Each row in this model holds 400 fuse wires of equal resistance. A wire breaks for good when its current exceeds its own threshold, and the thresholds are spread uniformly from a lower limit $a$ to an upper limit $b$. The rows share $b$ and differ only in $a$. Neither limit is marked on the curves, which are averages over the random thresholds.

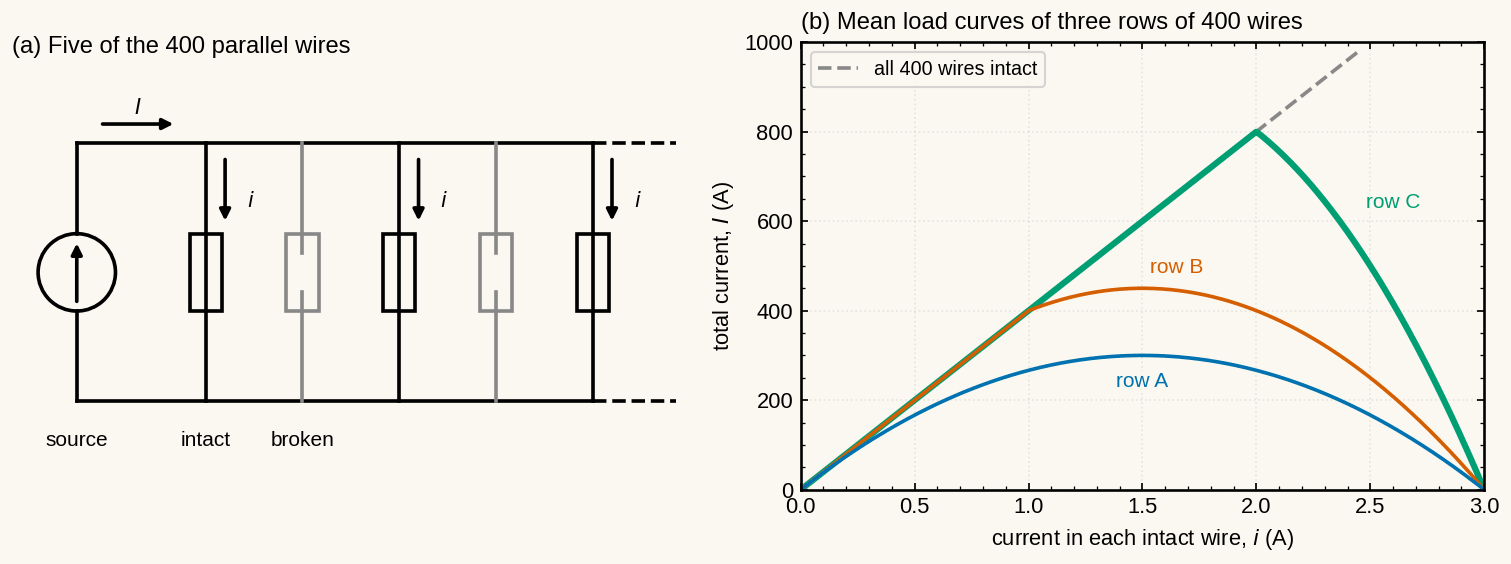

**1. What is $b$?**

The total current vanishes when the strongest wire has gone. All three curves reach zero together at the right edge, so $b=3.0$ A.

**2. The blue and orange curves peak at the same $i$. How do their heights give $a$ for row B?**

Once wires are breaking, the mean load is

$$I=400\,i\,\frac{b-i}{b-a}.$$

Here $a$ only stretches the curve vertically. Row A bends away from the dashed line's course from the origin onwards, so its $a$ is zero. The ratio of the peak heights, orange to blue, is therefore $b/(b-a)$. It reads 1.5, which gives $a=b/3=1.0$ A, where the orange curve leaves the straight line.

**3. Cover everything left of $i=2.5$ A. Can you still find $a$ for row C?**

Yes, from one point. Divide the green curve's height at 2.5 A by 2.5 A: 200 wires survive, half the row. So 2.5 A is the median threshold, midway between $a$ and $b$, and $a=2\times2.5-3.0=2.0$ A. Uncover the kink to check.

**4. Now $b$ is unknown too, and the current source in panel (a) is turned up slowly. Which row hides its $b$?**

Row C. The source cannot follow a falling branch: past the peak the survivors cannot carry the imposed total, and the row collapses. Row B breaks wires on the way to its rounded top, which lies at $b/2$ and so reveals $b$. Row C reaches its peak with every wire intact, so the ramp yields only $a$ and a bound. For the load not to rise beyond the kink, $b/2$ must not exceed $a$, hence $b\le4.0$ A. Imposing the voltage instead would trace the green descent and fix $b$.